# The van Cittert–Zernike theorem and the coherent fraction of a Gaussian Schell-model source

## Premises and conventions

We treat one linear polarisation component of a radiation field as a scalar wave of wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$, written as $E\,e^{i(kz-\omega t)}$. The wave travels along $z$ through empty space, meets no aperture, and is paraxial, so that the envelope $E$ obeys the Fresnel diffraction integral. The envelope is a random function, and angle brackets denote the average over its ensemble. All fluxes refer to one narrow frequency band, across which the field statistics are taken to be constant.

The second-order statistics are contained in the cross-spectral density. We assume that it factorises into the total photon flux $F$ and one function for each transverse plane. The Fresnel kernel factorises in the same way, so the planes can be treated separately. For the $x$ plane we define

$$
W(x_1,x_2)=\langle E^*(x_1)E(x_2)\rangle,\qquad I(x)=W(x,x),\qquad \int I(x)\,dx=1 .
$$

All integrals run over the whole real line. The complex degree of coherence is

$$
\mu(x_1,x_2)=\frac{W(x_1,x_2)}{\sqrt{I(x_1)I(x_2)}}, \tag{1}
$$

and the Cauchy–Schwarz inequality gives $|\mu|\le 1$. We use the mean position $x=(x_1+x_2)/2$ and the separation $\Delta=x_2-x_1$, a change of variables with unit Jacobian, and write $\Gamma(x,\Delta)=W(x-\Delta/2,\,x+\Delta/2)$. Beam sizes and divergences are rms widths of intensity distributions. A coherence length $\xi$ is defined by $|\mu|=\exp(-\Delta^2/2\xi^2)$.

## Propagation of the correlations

Each member of the ensemble propagates from the source plane $z=0$ according to

$$
E_z(x)=\frac{1}{\sqrt{i\lambda z}}\int E_0(u)\,\exp\!\left[\frac{ik(x-u)^2}{2z}\right]du .
$$

We form $E_z^*(x_1)E_z(x_2)$ and average. The kernel is not random, so the average acts on the source fields and produces $W_0(u_1,u_2)$. With $u=(u_1+u_2)/2$ and $v=u_2-u_1$, the difference of squares in the phase is

$$
(x_2-u_2)^2-(x_1-u_1)^2=2(x-u)(\Delta-v).
$$

The propagation law for the correlations is therefore

$$
\Gamma_z(x,\Delta)=\frac{1}{\lambda z}\iint \Gamma_0(u,v)\,\exp\!\left[\frac{ik(x-u)(\Delta-v)}{z}\right]du\,dv. \tag{2}
$$

## The incoherent source

An incoherent source is defined as one whose distinct points are uncorrelated:

$$
\Gamma_0(u,v)=\ell\,I_0(u)\,\delta(v).
$$

Here $I_0$ is the source profile, normalised to unit area, and $\ell$ is a constant length. The delta function removes the $v$ integral in Eq. (2), leaving

$$
\Gamma_z(x,\Delta)=\frac{\ell}{\lambda z}\,e^{ikx\Delta/z}\int I_0(u)\,e^{-iku\Delta/z}\,du .
$$

At $\Delta=0$ this gives the uniform intensity $\ell/\lambda z$. Such an intensity cannot be normalised to unit area, but the constant cancels in the ratio (1), and

$$
\mu_z(x,\Delta)=e^{ikx\Delta/z}\int I_0(u)\,e^{-iku\Delta/z}\,du. \tag{3}
$$

This is the **van Cittert–Zernike theorem**: apart from a phase factor, the degree of coherence is the Fourier transform of the normalised source profile, taken at the spatial frequency $k\Delta/z$. Its derivation used the Fresnel integral and required no far-field condition.

For a Gaussian source of rms size $s$ we apply the standard integral

$$
\int e^{-t^2/2a^2}\,e^{\pm ipt}\,dt=\sqrt{2\pi}\,a\,e^{-a^2p^2/2} \tag{4}
$$

with $a=s$ and $p=k\Delta/z$. The result is

$$
|\mu_z|=\exp\!\left(-\frac{\Delta^2}{2\xi_{\rm inc}^2}\right),\qquad \xi_{\rm inc}=\frac{z}{ks}=\frac{\lambda z}{2\pi s}. \tag{5}
$$

## Transport in phase space

To treat a source with a finite coherence length, we introduce the Wigner function of position and angle $\theta$, together with its inverse transform:

$$
b(x,\theta)=\frac1\lambda\int\Gamma(x,\Delta)\,e^{-ik\theta\Delta}\,d\Delta,\qquad \Gamma(x,\Delta)=\int b(x,\theta)\,e^{ik\theta\Delta}\,d\theta. \tag{6}
$$

The function $b$ is real, because $\Gamma(x,-\Delta)=\Gamma^*(x,\Delta)$. Setting $\Delta=0$ shows that its integral over $\theta$ is $I(x)$, so its integral over the phase plane is 1.

We insert the second of Eqs. (6) for $\Gamma_0$ into Eq. (2). The integral over $v$ is then

$$
\int \exp\!\left[ikv\left(\theta-\frac{x-u}{z}\right)\right]dv=\lambda z\,\delta(u-x+z\theta).
$$

The factor $\lambda z$ cancels the prefactor in Eq. (2), and the delta function sets $x-u=z\theta$ in the remaining phase. Hence $\Gamma_z(x,\Delta)=\int b_0(x-z\theta,\theta)\,e^{ik\theta\Delta}\,d\theta$, and comparison with Eq. (6) gives

$$
b_z(x,\theta)=b_0(x-z\theta,\theta). \tag{7}
$$

Free propagation is thus a shear of the phase plane, which preserves area.

## The Gaussian Schell-model beam

A Gaussian Schell-model source has a Gaussian intensity profile of rms size $\Sigma_0$ and a real Gaussian degree of coherence $\mu_0=\exp(-\Delta^2/2\xi_0^2)$. Since $x_1^2+x_2^2=2x^2+\Delta^2/2$, a Gaussian profile of any size $\Sigma$ satisfies

$$
\sqrt{I(x_1)I(x_2)}=\frac{1}{\sqrt{2\pi}\,\Sigma}\exp\!\left(-\frac{x^2}{2\Sigma^2}-\frac{\Delta^2}{8\Sigma^2}\right). \tag{8}
$$

Multiplying this expression, taken at $\Sigma=\Sigma_0$, by $\mu_0$ gives

$$
\Gamma_0=\frac{1}{\sqrt{2\pi}\,\Sigma_0}\exp\!\left(-\frac{x^2}{2\Sigma_0^2}-\frac{k^2\Theta^2\Delta^2}{2}\right),\qquad k^2\Theta^2\equiv\frac{1}{4\Sigma_0^2}+\frac{1}{\xi_0^2}. \tag{9}
$$

The transform (6), evaluated with Eq. (4), is

$$
b_0(x,\theta)=\frac{1}{2\pi\varepsilon}\exp\!\left(-\frac{x^2}{2\Sigma_0^2}-\frac{\theta^2}{2\Theta^2}\right),\qquad \varepsilon\equiv\Sigma_0\Theta. \tag{10}
$$

This identifies $\Theta$ as the rms divergence. The product $\varepsilon$ is the rms emittance of the *photon* beam.

By Eq. (7), the Wigner function at distance $z$ follows on replacing $x$ by $x-z\theta$. Completing the square in $\theta$ gives

$$
\frac{(x-z\theta)^2}{\Sigma_0^2}+\frac{\theta^2}{\Theta^2}=\frac{x^2}{\Sigma^2}+\frac{\Sigma^2}{\varepsilon^2}\left(\theta-\frac{x}{R}\right)^2,
$$

where

$$
\Sigma^2=\Sigma_0^2+z^2\Theta^2,\qquad \frac1R=\frac{z\Theta^2}{\Sigma^2}. \tag{11}
$$

At fixed $x$ the angular distribution is a Gaussian of width $\varepsilon/\Sigma$ centred on $x/R$. Transforming back with Eqs. (6) and (4), we obtain

$$
\Gamma_z=\frac{1}{\sqrt{2\pi}\,\Sigma}\exp\!\left(-\frac{x^2}{2\Sigma^2}-\frac{k^2\varepsilon^2\Delta^2}{2\Sigma^2}+\frac{ikx\Delta}{R}\right). \tag{12}
$$

The intensity is again Gaussian, with rms size $\Sigma$. The phase equals $k(x_2^2-x_1^2)/2R$ and describes a wavefront with radius of curvature $R$. Dividing the modulus of Eq. (12) by Eq. (8) shows that $|\mu_z|$ is also Gaussian, with

$$
\frac{1}{\xi^2}=\frac{k^2\varepsilon^2-1/4}{\Sigma^2}.
$$

The numerator does not contain $z$. The ratio of coherence length to beam size is therefore **constant on propagation**:

$$
q\equiv\frac{\xi(z)}{\Sigma(z)}=\frac{\xi_0}{\Sigma_0},\qquad \frac{1}{q^2}=k^2\varepsilon^2-\frac14. \tag{13}
$$

Because $1/q^2\ge0$, the emittance obeys $\varepsilon\ge 1/2k=\lambda/4\pi$. This diffraction limit is reached by the fully coherent beam, $q\to\infty$.

To connect this result with the van Cittert–Zernike theorem, we write $\xi^2=q^2\Sigma^2$ and use Eqs. (11) and (9):

$$
\xi^2(z)=\xi_0^2+\left(\frac{\lambda z}{2\pi\Sigma_0}\right)^2\left(1+\frac{q^2}{4}\right). \tag{14}
$$

In the limit $\xi_0\to0$ at fixed $\Sigma_0$ this becomes Eq. (5) with $s=\Sigma_0$. For finite $\xi_0$ the coherence length exceeds $\xi_{\rm inc}$, and the ratio of the two tends to $\sqrt{1+q^2/4}$ at large $z$. Equation (5) thus describes a Schell-model beam when both $q\ll2$ and $\xi_0\ll\xi_{\rm inc}$.

## Global degree of coherence

We define the global degree of coherence in one plane as the mean of $|\mu|^2$ over all pairs of points, each point weighted by its intensity:

$$
\zeta=\iint I(x_1)I(x_2)\,|\mu|^2\,dx_1dx_2=\iint|\Gamma|^2\,dx\,d\Delta. \tag{15}
$$

The normalisation of $I$ and the bound $|\mu|\le1$ give $\zeta\le1$. By Parseval's theorem $\zeta=\lambda\iint b^2\,dx\,d\theta$. The shear (7) leaves this integral unchanged, so $\zeta$ is conserved in free propagation for any normalised beam.

For the beam (12), the phase drops out of $|\Gamma|^2$, and the integral is a product of two Gaussian integrals:

$$
\zeta=\frac{1}{2\pi\Sigma^2}\cdot\sqrt{\pi}\,\Sigma\cdot\frac{\sqrt{\pi}\,\Sigma}{k\varepsilon}=\frac{1}{2k\varepsilon}.
$$

Equation (13) gives $2k\varepsilon=\sqrt{4+q^2}/q$, and hence

$$
\boxed{\;\zeta=\frac{q}{\sqrt{4+q^2}}=\frac{\lambda}{4\pi\varepsilon}\;} \tag{16}
$$

The meaning of $\zeta$ follows from a decomposition into modes. For the orthonormal Hermite functions $h_n$ and $0\le\kappa<1$, Mehler's formula reads

$$
\sum_{n=0}^\infty\kappa^n h_n(t_1)h_n(t_2)=\frac{1}{\sqrt{\pi(1-\kappa^2)}}\exp\!\left[-\frac{1-\kappa}{1+\kappa}\frac{(t_1+t_2)^2}{4}-\frac{1+\kappa}{1-\kappa}\frac{(t_1-t_2)^2}{4}\right].
$$

We choose $\kappa=(1-\zeta)/(1+\zeta)$ and $t_j=x_j/w$ with $w^2=2\zeta\Sigma_0^2$. The exponent becomes $-x^2/2\Sigma_0^2-\Delta^2/8\zeta^2\Sigma_0^2$, which by Eq. (16) is the exponent of Eq. (9). Multiplication by $(1-\kappa)/w$ matches the prefactors as well, so that

$$
W_0(x_1,x_2)=\sum_{n=0}^\infty p_n\,\psi_n(x_1)\psi_n(x_2),\qquad p_n=(1-\kappa)\kappa^n, \tag{17}
$$

with $\psi_n(x)=h_n(x/w)/\sqrt w$. Each term factorises and is therefore fully coherent. The beam is a mixture of these modes, and mode $n$ carries the fraction $p_n$ of the flux. The geometric series gives

$$
\sum_n p_n=1,\qquad \sum_n p_n^2=\frac{1-\kappa}{1+\kappa}=\zeta,\qquad p_0=\frac{2\zeta}{1+\zeta}. \tag{18}
$$

Thus $\zeta$ is the flux-weighted mean of the mode fractions. For a partially coherent beam it is smaller than the fraction $p_0$ in the strongest mode.

## Coherent flux and brightness

For a separable beam, the integral (15) taken over both transverse coordinates is the product $\zeta_x\zeta_y$. We define this product as the **coherent fraction**, and $F_{\rm coh}=\zeta_x\zeta_yF$ as the coherent flux.

The brightness $B$ is defined as the peak flux per unit area and unit solid angle, that is, the maximum of $F\,b_x b_y$. By Eqs. (10) and (7) this maximum lies at the origin of phase space for every $z$, and

$$
B=\frac{F}{4\pi^2\varepsilon_x\varepsilon_y}. \tag{19}
$$

Inserting Eq. (16) for each plane and eliminating $F$, we find

$$
F_{\rm coh}=4\pi^2\varepsilon_x\varepsilon_yB\cdot\frac{\lambda}{4\pi\varepsilon_x}\cdot\frac{\lambda}{4\pi\varepsilon_y},
$$

in which the emittances cancel:

$$
\boxed{\;F_{\rm coh}=B\left(\frac{\lambda}{2}\right)^2\;} \tag{20}
$$

Equations (13), (16) and (20) hold at any degree of coherence for a scalar, paraxial, separable Gaussian Schell-model beam in free space.

## A storage ring near the diffraction limit

We model the source by monoenergetic electrons that each radiate the same fully coherent Gaussian mode, with its waist at $z=0$. By Eq. (13) this mode has the emittance $\varepsilon_r=\lambda/4\pi$. Its squared size and divergence are $\varepsilon_rz_R$ and $\varepsilon_r/z_R$, where the Rayleigh length $z_R$ is the ratio of size to divergence. In each plane the electron positions $x_e$ and angles $\theta_e$ at $z=0$ are independent Gaussian variables of zero mean. Their variances are $\varepsilon_e\beta$ and $\varepsilon_e/\beta$, where $\varepsilon_e$ is the electron emittance and $\beta$ the beta function.

An electron displaces its mode by $x_e$ and multiplies it by $e^{ik\theta_ex}$, which by Eq. (6) shifts the Wigner function by $(x_e,\theta_e)$. We take the phases of different electrons to be independent and uniformly distributed, so that cross terms average to zero. The total Wigner function is then the convolution of two Gaussians. It has the form (10), with the variances added:

$$
\Sigma_0^2=\varepsilon_rz_R+\varepsilon_e\beta,\qquad \Theta^2=\frac{\varepsilon_r}{z_R}+\frac{\varepsilon_e}{\beta}. \tag{21}
$$

The model is therefore a Gaussian Schell-model source. Multiplying the two variances gives

$$
\varepsilon^2=(\varepsilon_r+\varepsilon_e)^2+\varepsilon_r\varepsilon_e\frac{(\beta-z_R)^2}{\beta z_R}. \tag{22}
$$

It follows that $\zeta\le\varepsilon_r/(\varepsilon_r+\varepsilon_e)$, with equality in the matched case $\beta=z_R$.

Consider a ring with an electron emittance of 10 pm rad in each plane, radiating at a photon energy of 500 eV and observed at a distance of 30 m. The wavelength is 2.48 nm, and $\varepsilon_r$ is 197 pm rad. We assume a Rayleigh length of 1 m, beta functions of 5 m in $x$ and 1 m in $y$, and a flux of 10¹⁵ photons per second in the band. The $y$ plane is then matched and the $x$ plane is not. The following values belong to this model.

| Quantity | Equation | $x$ plane | $y$ plane |
|---|---|---|---|
| Source size $\Sigma_0$ (µm) | (21) | 15.7 | 14.4 |
| Divergence $\Theta$ (µrad) | (21) | 14.1 | 14.4 |
| Photon emittance $\varepsilon$ (pm rad) | (22) | 222 | 207 |
| Source coherence length $\xi_0$ (µm) | (9) | 61.0 | 89.3 |
| Ratio $q$ | (13) | 3.88 | 6.20 |
| Global coherence $\zeta$ | (16) | 0.889 | 0.952 |
| Strongest-mode fraction $p_0$ | (18) | 0.941 | 0.975 |
| Beam size $\Sigma(z)$ (mm) | (11) | 0.424 | 0.432 |
| Coherence length $\xi(z)$ (mm) | (14) | 1.64 | 2.68 |
| $\xi_{\rm inc}$ for $s=\Sigma_0$ (mm) | (5) | 0.753 | 0.822 |

In both planes $q$ exceeds 2, so the condition for treating the source as incoherent is violated. The coherence length at the observation plane is larger than the van Cittert–Zernike value by a factor of 2.18 in $x$ and 3.26 in $y$.

The electron emittance $\varepsilon_e$ is varied in the figure, which compares the coherence length $\xi$ of Eq. (14) with the van Cittert–Zernike value $\xi_{\rm inc}$ at $z$ = 30 m, with the photon energy of 500 eV, the Rayleigh length and the beta functions held fixed. In each plane the two nearly coincide once $\varepsilon_e$ is well above $\varepsilon_r$ = 197 pm rad. As $\varepsilon_e$ falls below $\varepsilon_r$, the source shrinks to the size of the single-electron mode and $\xi_{\rm inc}$ levels off, whereas $\xi$ keeps growing as the beam approaches full coherence.

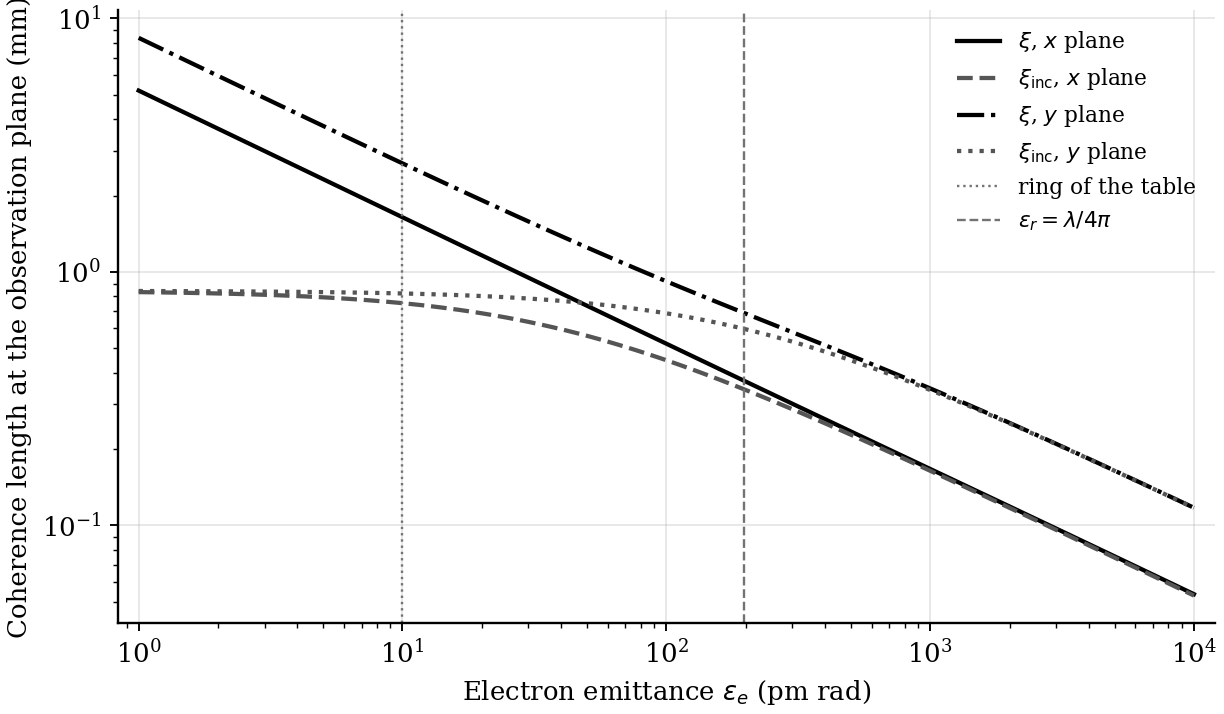

The coherent fraction is 0.846, compared with 0.906 if both planes were matched, and the strongest two-dimensional mode carries the fraction 0.918 of the flux. Equation (19) gives a brightness of 5.50 × 10²⁰ photons s⁻¹ mm⁻² mrad⁻² in the band. By Eq. (20), the coherent flux is 8.46 × 10¹⁴ photons per second.